# Grüneisen parameter of the transverse fluorine modes in a model of ScF₃

## Problem

Model ScF₃ as a simple cubic lattice of edge $2d$, with Sc at the corners and F at the edge midpoints. Each Sc–F bond has energy $\phi(r)$, with $\phi'(d)=0$. Each Sc–F–Sc link, bent by $\theta$ from straight, has energy $\Lambda\theta^2/2$. Sc is clamped to the sites of the uniformly dilated lattice.

Assumed model parameters:

- $d$ = 2 Å
- $k=\phi''(d)$ = 12 eV/Å²
- $g=\phi'''(d)$ = −60 eV/Å³
- $\Lambda$ = 0.8 eV

The fluorine mass is $M$ = 19 amu.

(a) Express $\gamma=-\partial\ln\omega/\partial\ln V$ through cubic force constants.
(b) Evaluate it for the transverse (T) and longitudinal (L) fluorine modes.
(c) Find the quasi-harmonic volume expansion coefficient at $T$ = 300 K, to first order in $\gamma$.

## Solution

**(a)** Atom $\kappa$ of cell $l$ (lattice vector $\mathbf R_l$) sits at $\mathbf r(l\kappa)$. Let $\Phi_{ab}$, $\Phi_{abc}$ be the second and third derivatives of the energy with respect to Cartesian displacements. The dynamical matrix

$$D_{\kappa a,\kappa'b}(\mathbf q)=\sum_{l'}\frac{\Phi_{ab}(0\kappa,l'\kappa')}{\sqrt{M_\kappa M_{\kappa'}}}\,e^{i\mathbf q\cdot\mathbf R_{l'}}$$

has eigenvalues $\omega_{\mathbf q\nu}^2$ and normalised eigenvectors $e$.

An isotropic dilation $\varepsilon$ without internal relaxation displaces each atom by $\varepsilon\mathbf r$. To first order, $\delta\ln V=3\varepsilon$ and

$$\delta\Phi_{ab}(0\kappa,l'\kappa')=\varepsilon\sum_{l''\kappa''c}\Phi_{abc}(0\kappa,l'\kappa',l''\kappa'')\,r_c(l''\kappa'').$$

Perturbation theory gives $\delta\omega^2=e^\dagger\delta D\,e$, with degenerate eigenvectors chosen to diagonalise $\delta D$. Since $\gamma=-\delta\omega^2/(6\varepsilon\omega^2)$,

$$\gamma_{\mathbf q\nu}=-\frac1{6\omega_{\mathbf q\nu}^2}\sum\Phi_{abc}(0\kappa,l'\kappa',l''\kappa'')\,\frac{e^*_{\kappa a}e_{\kappa'b}}{\sqrt{M_\kappa M_{\kappa'}}}\,e^{i\mathbf q\cdot\mathbf R_{l'}}\,r_c(l''\kappa''),$$

summed over $\kappa,l'\kappa',l''\kappa'',a,b,c$.

**(b)** Every atom occupies an inversion centre, so dilation produces no internal forces. No energy term couples two F atoms, so the branches are flat: six T and three L per cell, polarised along the cube axes at any $\varepsilon$.

Put F at the origin and its neighbours Sc$_\pm$ at $x=\pm r_\pm$, with $r_\pm=d$ in equilibrium. A displacement $u$ along $y$ gives bond lengths $\sqrt{r_\pm^2+u^2}$ and $\theta=\arctan(u/r_+)+\arctan(u/r_-)$. Expanding the energy to order $u^2$,

$$\Phi_{yy}(\mathrm{F,F})=\frac{\phi'(r_+)}{r_+}+\frac{\phi'(r_-)}{r_-}+\Lambda\left(\frac1{r_+}+\frac1{r_-}\right)^2.$$

Likewise $\Phi_{xx}(\mathrm{F,F})=\phi''(r_+)+\phi''(r_-)$. In equilibrium $M\omega_T^2=4\Lambda/d^2$ and $M\omega_L^2=2k$. Differentiating with respect to the Sc positions,

$$\Phi_{yyx}(\mathrm{F,F,Sc}_\pm)=\pm\left(\frac kd-\frac{4\Lambda}{d^3}\right),\qquad\Phi_{xxx}(\mathrm{F,F,Sc}_\pm)=\pm g.$$

In (a) the phase factor is 1 and the two neighbours, with $r_x=\pm d$, contribute equally:

$$\gamma_T=-\frac{2d\,(k/d-4\Lambda/d^3)}{6\,(4\Lambda/d^2)}=\frac13-\frac{kd^2}{12\Lambda},\qquad\gamma_L=-\frac{dg}{6k}.$$

| Mode | $M\omega^2$ (eV/Å²) | $\hbar\omega$ (meV) | $\sum\Phi_{abc}r_c$ (eV/Å²) | $\gamma$ |
|---|---|---|---|---|
| T | 0.800 | 13.3 | 22.4 | −4.67 |
| L | 24 | 72.7 | −240 | 1.67 |

Dilation puts the bonds under a tension $kd\varepsilon$, which stiffens transverse motion; $\gamma_T<0$ when $kd^2>4\Lambda$, whatever $g$.

A nearest-neighbour chain of spacing $d$ has $\omega\propto\sqrt{\phi''}$, hence $-\partial\ln\omega/\partial\ln d=-dg/(2k)$. The value $\gamma_L$ is one third of this because $V\propto d^3$.

**(c)** The cell volume is $V=8d^3$. Its six bonds store $3kd^2\varepsilon^2=\tfrac12BV(3\varepsilon)^2$, so the bulk modulus is $B=k/(12d)$ = 80.1 GPa and $BV$ = 32 eV.

With $\eta=\delta V/V$, the free energy per cell is

$$\mathcal F=\tfrac12BV\eta^2+k_BT\sum_\nu\ln(2\sinh y_\nu),\qquad y_\nu=\frac{\hbar\omega_\nu}{2k_BT}.$$

To first order in $\gamma$, $\partial\mathcal F/\partial\eta=0$ gives $BV\eta=\sum_\nu\gamma_\nu\,\tfrac12\hbar\omega_\nu\coth y_\nu$. Differentiating with respect to $T$,

$$\alpha_V=\frac1{BV}\sum_\nu\gamma_\nu c_\nu,\qquad c_\nu=k_B\left(\frac{y_\nu}{\sinh y_\nu}\right)^2.$$

At 300 K, $c_T$ = 0.978 $k_B$ and $c_L$ = 0.538 $k_B$, while $k_B/(BV)$ = 2.69 × 10⁻⁶ K⁻¹. The six T branches contribute −7.38 × 10⁻⁵ K⁻¹ and the three L branches 7.24 × 10⁻⁶ K⁻¹. In total,

$\alpha_V=(6\gamma_Tc_T+3\gamma_Lc_L)/(BV)$ = **−6.65 × 10⁻⁵ K⁻¹**.

The model contracts on heating, because the transverse modes outweigh the longitudinal ones.

Summing $\gamma_\nu c_\nu/(BV)$ over the branches at each temperature, with $d$, $k$, $g$, $\Lambda$ and $M$ fixed, gives $\alpha_V$ and its T and L parts as plotted here. The soft T modes ($\hbar\omega_T/k_B$ = 154 K) are excited first and drive $\alpha_V$ negative, while the stiff L modes ($\hbar\omega_L/k_B$ = 843 K) set in later and offset only part of the contraction. The total therefore passes through a shallow minimum before approaching the classical limit $(6\gamma_T+3\gamma_L)k_B/(BV)$ = −6.19 × 10⁻⁵ K⁻¹.

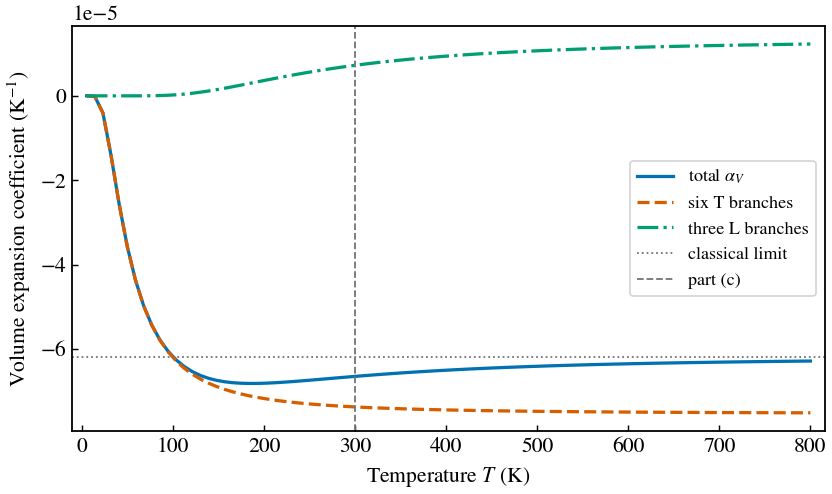

